# Reading a mass ratio from an indirect-absorption curve

You can get X's hole-to-electron mass ratio from a sideways shift in panel (b), without a fit. The curves come from a parabolic-band model with germanium-sized gaps. $W$ is the energy shared by the final electron and hole, and $\Delta$ is how far the photon energy lies below the direct gap. The vertical axis is absorption divided by the law $W^2/\Delta^2$ for a fixed virtual level, scaled to 1 at onset.

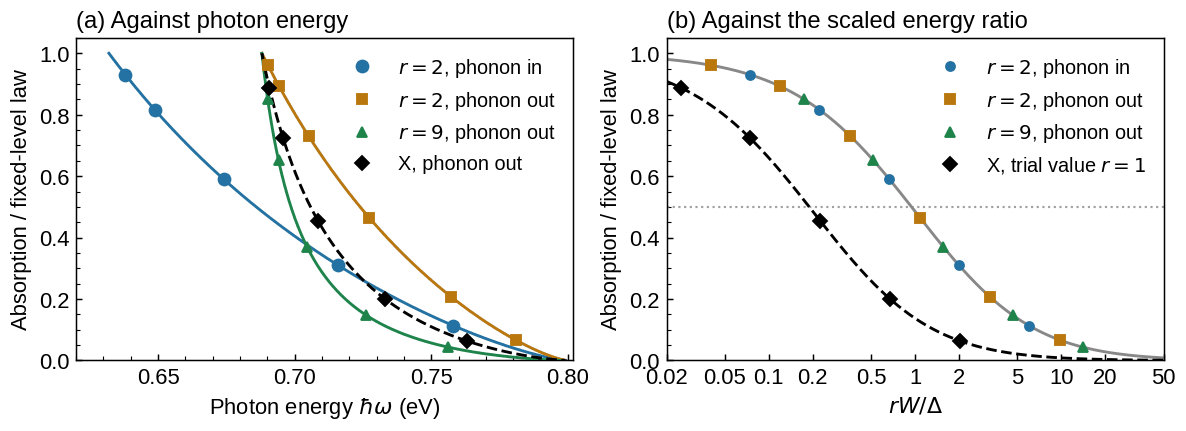

A hole of energy $\varepsilon$ raises the energy denominator from $\Delta$ to $\Delta+r\varepsilon$, where $r=1+m_h/m_c$. Here $m_h$ is the hole mass and $m_c$ the electron mass in the direct valley. The plotted ratio therefore depends only on $rW/\Delta$, which is why the blue, orange and green points share the grey curve.

X was plotted with $r=1$, so its horizontal coordinate is just $W/\Delta$. On a logarithmic axis, putting in the true $r$ slides the whole curve to the right.

1. Follow the dotted line and read where it cuts the dashed and grey curves.
2. Divide the grey reading by the dashed one. I get $r\approx5$, so $m_h/m_c=r-1\approx4$.
3. Repeat at a height of 0.2. You should find the same factor. If it drifted with height, no single $r$ would describe X.

For your own data, you need both gaps and the phonon energy to calculate $W$ and $\Delta$, and you should separate the hole bands and phonon processes first. A mixture need not follow this curve.

Real absorption is also enhanced by electron-hole attraction, most strongly near onset, and the model leaves that out. So don't set your vertical scale by forcing the first points to 1. Correct for the attraction, then fit the scale and $r$ together across the bend. Far to the right, the ratio falls as $(rW/\Delta)^{-3/2}$, and on a pure power law a wrong vertical scale looks exactly like a different $r$. The bend is what separates them.